# Second-order corrections to adiabatic motion along curved and twisted guides

We tested the vibrationally adiabatic approximation on two model guides with harmonic transverse confinement, comparing it with numerical diagonalisation at fixed momentum $p$ along the guide ($\hbar$ = mass = 1). For a ring of curvature $\kappa$ and transverse frequency $\omega$, half of the second-order correction can be worse than none. Averaging the kinetic energy over the unperturbed transverse ground state gives the rising magenta line in Fig. 1a. Beyond $p^2/\omega\approx0.5$ it lies more than twice as high as the exact curve, so the uncorrected zero line is closer. The missing effect is centrifugal: the particle moves outward, which lowers the energy by $\kappa^2p^4/(2\omega^2)$, or $\tfrac12(p^2/\omega)^2$ in the plotted units. At $p^2/\omega=1.5$ this is 1.1, the separation seen between the magenta and black curves. Including it reproduces the maximum and the change of sign; a visible error remains only towards the right-hand edge.

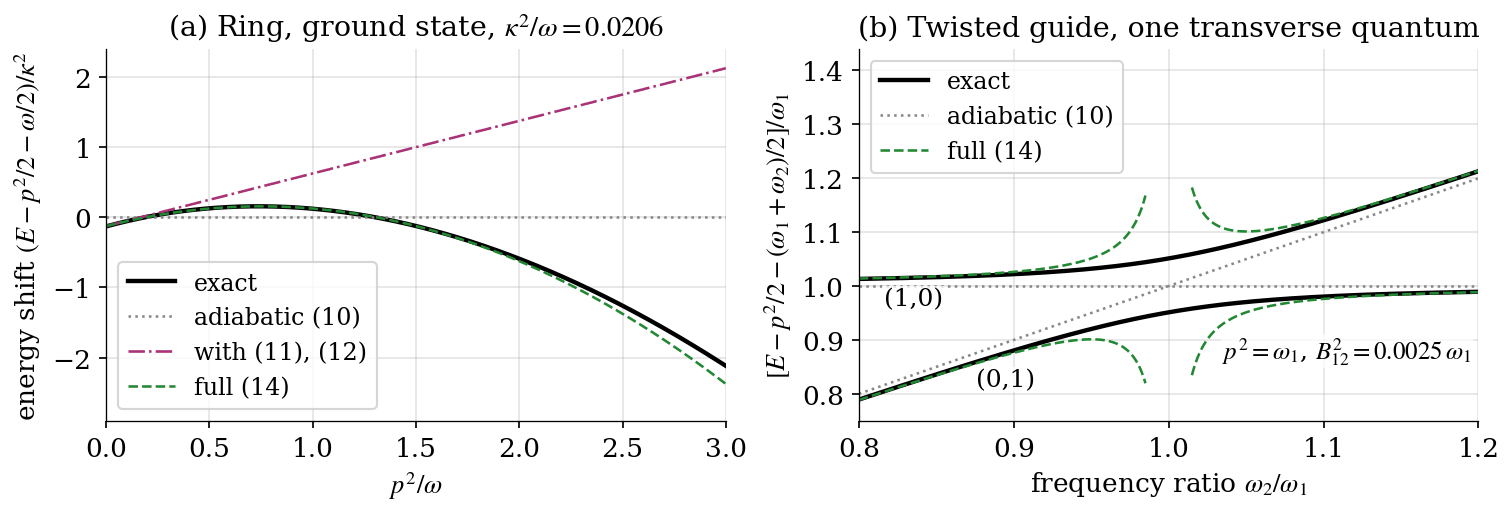

**Figure 1. Adiabatic approximation and its corrections in two model guides.** Black: numerical diagonalisation. Grey dotted: adiabatic energies. Magenta: with the average over the unperturbed transverse state only. Green dashed: complete second order. Numbers in the legends label these successive approximations. (a) Ring, transverse ground state, with $p$ treated as continuous. (b) Straight guide whose transverse axes turn at the rate $B_{12}$ per unit length; $(n_1,n_2)$ are the quanta in the modes of frequency $\omega_1$ and $\omega_2$. The green curves are not drawn close to $\omega_2/\omega_1=1$, where they diverge.

In the twisted guide, second order fails for a different reason: two transverse levels become degenerate (Fig. 1b). The grey lines cross at $\omega_2/\omega_1=1$, whereas the black levels stay about $0.10\,\omega_1$ apart. This is twice the coupling $pB_{12}=0.05\,\omega_1$. The lower green curve on the left shows where the expansion breaks down: it turns over near $\omega_2/\omega_1=0.95$, where the detuning has fallen to the size of the coupling, while the exact level continues to rise. Closer to degeneracy the two states must be treated together.

The gap at equal frequencies is nevertheless not a physical effect of the twist, since turning the axes of an isotropic guide changes nothing. There the two states circulate in opposite senses, with transverse angular momentum $\pm1$. Because $p$ is defined relative to the turning axes, the same $p$ corresponds to true longitudinal momenta $p\mp B_{12}$. Their kinetic energies differ by $\tfrac12[(p+B_{12})^2-(p-B_{12})^2]=2pB_{12}$, which is the whole gap. Only when the frequencies differ does the twist act on the particle itself.